# Charge and voltage of two quadratic sheaths in series

## Question

A capacitive discharge has a powered and a grounded electrode, each covered by a sheath with a uniform positive space charge.

(a) Derive the voltage of one sheath as a function of its charge. (4 marks)

(b) Show that the two sheath charges have a constant sum, and derive the voltage balance of the discharge. (5 marks)

(c) Solve the balance for the charge of the powered sheath and justify the choice of root. (5 marks)

(d) Treat the case of equal sheath coefficients and state what cancels there. (4 marks)

(e) Find the total charge and the self-bias if each sheath collapses completely once per period. (3 marks)

(f) Evaluate the result for a symmetric oxygen discharge driven at 13.56 MHz. (4 marks)

## Premises and conventions

1. Each sheath is one-dimensional. The electrode areas are $A_p$ (powered) and $A_g$ (grounded).
2. The sheaths contain singly charged positive ions of densities $n_p$ and $n_g$, uniform in space and constant in time. Negative ions are confined to the bulk.
3. Electrons end at a sharp moving edge. Between edge and electrode there are none; on the other side the plasma is neutral and its electric field is zero. The bulk therefore carries no voltage.
4. The particle currents reaching the electrodes are left out of the current balance. The current through each electrode surface is then displacement current.
5. A series capacitor holds a constant voltage over the period, so that the powered electrode has the potential $\phi(t)+\eta$ relative to ground. Here $\phi$ is the applied radio-frequency voltage, with zero time average, and $\eta$ is the constant self-bias.

The elementary charge is $e>0$. The symbols $Q_p\ge 0$ and $Q_g\ge 0$ denote the positive space charges in the two sheaths, not the charges on the metal surfaces. SI units are used.

## Solution

### (a) Voltage of one sheath

Let $x$ be the distance from an electrode of area $A$, and let the electron edge lie at $x=s$. For an ion density $n$, Gauss's law in the sheath reads

$$\frac{dE}{dx}=\frac{en}{\varepsilon_0},\qquad E(s)=0 .$$

Integration from $x$ to $s$ gives

$$E(x)=-\frac{en}{\varepsilon_0}(s-x).$$

The negative sign means that the field points towards the electrode. Since $E=-dU/dx$, the electrode potential relative to the sheath edge is

$$U(0)-U(s)=\int_0^s E\,dx=-\frac{en s^2}{2\varepsilon_0}.$$

The space charge is $Q=enAs$. Substituting $s=Q/(enA)$ yields

$$U(0)-U(s)=-\frac{Q^2}{2e\varepsilon_0 nA^2}. \tag{1}$$

The voltage is quadratic in the charge because both the field at the electrode and the sheath width are proportional to $Q$.

### (b) Constant total charge and voltage balance

Count the current $I$ as positive when it flows from the powered electrode through the plasma to ground. At the powered electrode, the field component in this direction is $-Q_p/(\varepsilon_0A_p)$. By premise 4,

$$I=\varepsilon_0A_p\frac{d}{dt}\left(-\frac{Q_p}{\varepsilon_0A_p}\right)=-\frac{dQ_p}{dt}.$$

At the grounded electrode the field again points towards the metal, which is now the positive current direction. The component is $+Q_g/(\varepsilon_0A_g)$, and

$$I=+\frac{dQ_g}{dt}.$$

The sum of conduction and displacement current is continuous, so the two expressions are equal. Hence

$$\frac{d}{dt}(Q_p+Q_g)=0,\qquad Q_p+Q_g=Q_t=\text{constant}. \tag{2}$$

Choose any fixed positive reference charge $Q_0$ and define

$$q=\frac{Q_p}{Q_0},\qquad q_t=\frac{Q_t}{Q_0},\qquad \Phi=\frac{Q_0^2}{2e\varepsilon_0n_pA_p^2},\qquad \varepsilon=\frac{n_pA_p^2}{n_gA_g^2}. \tag{3}$$

The dimensionless $\varepsilon$ is the ratio of the grounded to the powered sheath coefficient; it is not a permittivity. By (1), the potential step from the plasma to the powered electrode is

$$V_p=-\Phi q^2 .$$

The potential of the plasma relative to the grounded electrode has the opposite sign to (1):

$$V_g=\frac{Q_g^2}{2e\varepsilon_0n_gA_g^2}=\varepsilon\Phi(q_t-q)^2 .$$

With no bulk voltage, the potential of the powered electrode relative to ground is $V_p+V_g$. Therefore

$$u\equiv\frac{\phi+\eta}{\Phi}=-q^2+\varepsilon(q_t-q)^2. \tag{4}$$

### (c) Solution for the powered-sheath charge

Both sheath charges are non-negative, which restricts $q$ to $0\le q\le q_t$, with $q_t>0$. Expanding (4) gives

$$u=-q^2+\varepsilon q_t^2-2\varepsilon q_tq+\varepsilon q^2 .$$

Collecting the powers of $q$ on one side,

$$(1-\varepsilon)q^2+2\varepsilon q_tq-(\varepsilon q_t^2-u)=0. \tag{5}$$

Take $\varepsilon\ne1$ first. Multiply (5) by $1-\varepsilon$ and complete the square:

$$\left[(1-\varepsilon)q+\varepsilon q_t\right]^2=\varepsilon^2q_t^2+(1-\varepsilon)(\varepsilon q_t^2-u).$$

On the right, the terms in $\varepsilon^2q_t^2$ cancel, leaving

$$\left[(1-\varepsilon)q+\varepsilon q_t\right]^2=\varepsilon q_t^2-(1-\varepsilon)u\equiv S^2,\qquad S\ge0. \tag{6}$$

The sign of the root follows from the bracket itself:

$$(1-\varepsilon)q+\varepsilon q_t=q+\varepsilon(q_t-q).$$

Both terms on the right are non-negative in the permitted interval, and they do not vanish together. The bracket is positive and equals $+S$, for $\varepsilon<1$ as well as for $\varepsilon>1$. Thus

$$\boxed{q=\frac{-\varepsilon q_t+\sqrt{\varepsilon q_t^2-(1-\varepsilon)(\phi+\eta)/\Phi}}{1-\varepsilon}},\qquad \varepsilon\ne1. \tag{7}$$

It remains to find the voltages for which this root lies in the permitted interval. From (4),

$$\frac{du}{dq}=-2\left[q+\varepsilon(q_t-q)\right]<0 .$$

The voltage falls monotonically from $u=\varepsilon q_t^2$ at $q=0$ to $u=-q_t^2$ at $q=q_t$. Each voltage in

$$-q_t^2\le u\le\varepsilon q_t^2 \tag{8}$$

therefore belongs to one charge in the interval, and (7) gives that charge.

### (d) Equal sheath coefficients

At $\varepsilon=1$ the quadratic term in (5) vanishes. The remaining equation is linear, with the solution

$$\boxed{q=\frac{q_t}{2}-\frac{\phi+\eta}{2\Phi q_t}},\qquad \varepsilon=1. \tag{9}$$

This agrees with the limit of (7). To see this, multiply the numerator and denominator of (7) by $S+\varepsilon q_t$. By (6),

$$S^2-\varepsilon^2q_t^2=(1-\varepsilon)(\varepsilon q_t^2-u),$$

so the factor $1-\varepsilon$ cancels:

$$q=\frac{\varepsilon q_t^2-u}{\varepsilon q_t+\sqrt{\varepsilon q_t^2-(1-\varepsilon)u}}. \tag{10}$$

The denominator is positive. Setting $\varepsilon=1$ turns it into $2q_t$ and reproduces (9).

The curvature of the charge-voltage relation shows that equality of the coefficients is also necessary for linearity. Differentiating (7) at constant $q_t$, with $dS/du=-(1-\varepsilon)/(2S)$, gives

$$\frac{dq}{du}=-\frac{1}{2S},\qquad \frac{d^2q}{du^2}=-\frac{1-\varepsilon}{4S^3}. \tag{11}$$

For $\varepsilon\ne1$ the second derivative is non-zero throughout (8).

What cancels at $\varepsilon=1$ is the quadratic charge term in the sum of the two sheath voltages:

$$-q^2+(q_t-q)^2=q_t^2-2q_tq .$$

Each sheath voltage separately remains quadratic in its own charge. By (2), $q_t$ is constant, so the offset and the slope of the linear relation (9) are constant in time.

### (e) Total charge and self-bias

Equation (2) makes $q_t$ constant but does not fix its value. The additional premise is that each sheath charge reaches zero once per period. Let $\phi_{\max}$ and $\phi_{\min}$ be the extrema of the applied voltage.

Because $u$ decreases with $q$, the powered sheath collapses at $\phi_{\max}$. The grounded sheath collapses at $\phi_{\min}$, where $q=q_t$. Equation (4) gives

$$\phi_{\max}+\eta=\varepsilon\Phi q_t^2,\qquad \phi_{\min}+\eta=-\Phi q_t^2. \tag{12}$$

Subtracting the second equation from the first eliminates $\eta$:

$$\Phi q_t^2=\frac{\phi_{\max}-\phi_{\min}}{1+\varepsilon}. \tag{13}$$

Adding $\varepsilon$ times the second equation to the first eliminates $\Phi q_t^2$:

$$\eta=-\frac{\phi_{\max}+\varepsilon\phi_{\min}}{1+\varepsilon}. \tag{14}$$

By (12), the extrema of $u=(\phi+\eta)/\Phi$ are then the two ends of the interval (8).

### (f) Numerical illustration: symmetric oxygen discharge

The drive is $\phi=V_0\cos\omega t$, with a frequency of 13.56 MHz and an amplitude $V_0$ of 200 V. Both electrodes have an area $A$ of 200 cm², and their separation is 30 mm. Both sheaths have an assumed positive-ion density $n$ of 2 × 10¹⁵ m⁻³. The numbers below are results of this model.

Equal areas and densities give $\varepsilon=1$. With $\phi_{\max}=V_0$ and $\phi_{\min}=-V_0$, equations (13) and (14) become

$$\Phi q_t^2=V_0,\qquad \eta=0 .$$

Inserting these into (9) and multiplying by $Q_0$ gives

$$Q_p=\frac{Q_t}{2}(1-\cos\omega t),\qquad Q_g=\frac{Q_t}{2}(1+\cos\omega t). \tag{15}$$

**Width and charge.** A fully expanded sheath carries the charge $Q_t$ and the voltage magnitude $V_0$. From part (a), its width is

$$s_m=\sqrt{\frac{2\varepsilon_0V_0}{en}},\qquad Q_t=enAs_m .$$

The values are $s_m$ = 3.32 mm and $Q_t$ = 2.13 × 10⁻⁸ C. Since $Q_p+Q_g=Q_t$, the two sheath widths add up to $s_m$ at every instant. This sum is smaller than the electrode separation, so a bulk region remains between the sheaths.

**Current.** From $I=-dQ_p/dt$,

$$I=-\frac{\omega Q_t}{2}\sin\omega t .$$

The current amplitude is 0.908 A. The current contains no harmonics of the drive. It equals $C\,d\phi/dt$ for the constant capacitance

$$C=\frac{Q_t}{2V_0}=\frac{\varepsilon_0A}{s_m},$$

where the last step uses $V_0=ens_m^2/(2\varepsilon_0)$. Its value is 5.33 × 10⁻¹¹ F.

**Sheath voltages.** Squaring the charges in (15) and using $\cos^2\omega t=(1+\cos2\omega t)/2$ gives

$$V_p=-V_0\left(\frac38-\frac12\cos\omega t+\frac18\cos2\omega t\right),$$

$$V_g=V_0\left(\frac38+\frac12\cos\omega t+\frac18\cos2\omega t\right).$$

Each sheath has a mean voltage of magnitude 75.0 V and a second harmonic of amplitude 25.0 V. The means and the second harmonics have opposite signs in $V_p$ and $V_g$, so their sums vanish. The fundamentals add to $V_0\cos\omega t$.

Four instants show the balance:

| $\omega t$ | $Q_p/Q_t$ | Powered sheath width (mm) | $V_p$ (V) | $V_g$ (V) | $V_p+V_g$ (V) |
|---|---|---|---|---|---|
| $0$ | $0$ | 0 | 0 | 200.0 | 200.0 |
| $\pi/3$ | $1/4$ | 0.831 | -12.5 | 112.5 | 100.0 |
| $\pi/2$ | $1/2$ | 1.66 | -50.0 | 50.0 | 0 |
| $\pi$ | $1$ | 3.32 | -200.0 | 0 | -200.0 |

The last column reproduces $V_0\cos\omega t$ in each row. The total voltage is therefore linear in the powered-sheath charge, while the voltages of the individual sheaths are quadratic.

The two individual sheath voltages follow parabolas, whereas their sum follows a straight line, when all three are plotted against $Q_p/Q_t$ for $\varepsilon=1$ and an amplitude $V_0$ of 200 V. The parabolas curve in opposite directions, so their curvatures cancel in the sum. The line crosses zero at $Q_p/Q_t=1/2$, where the two sheath voltages are equal in magnitude and opposite in sign.

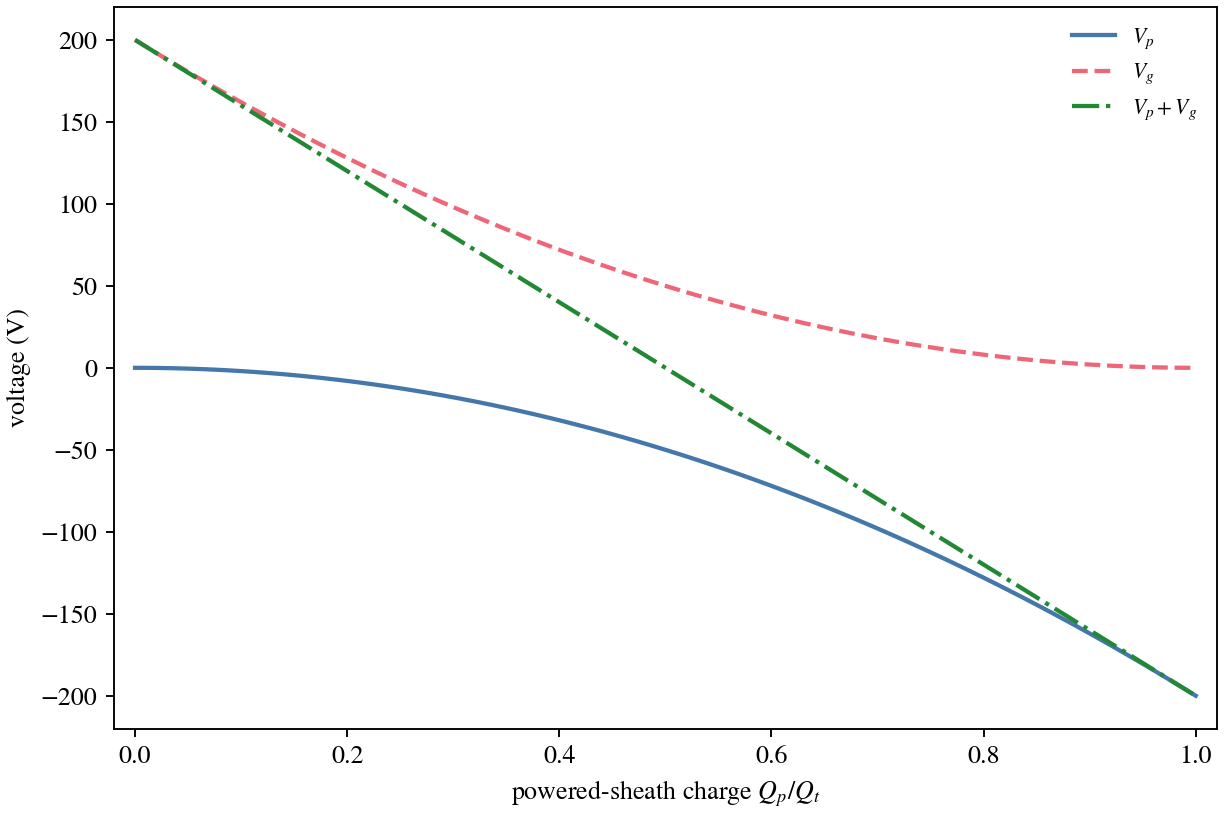

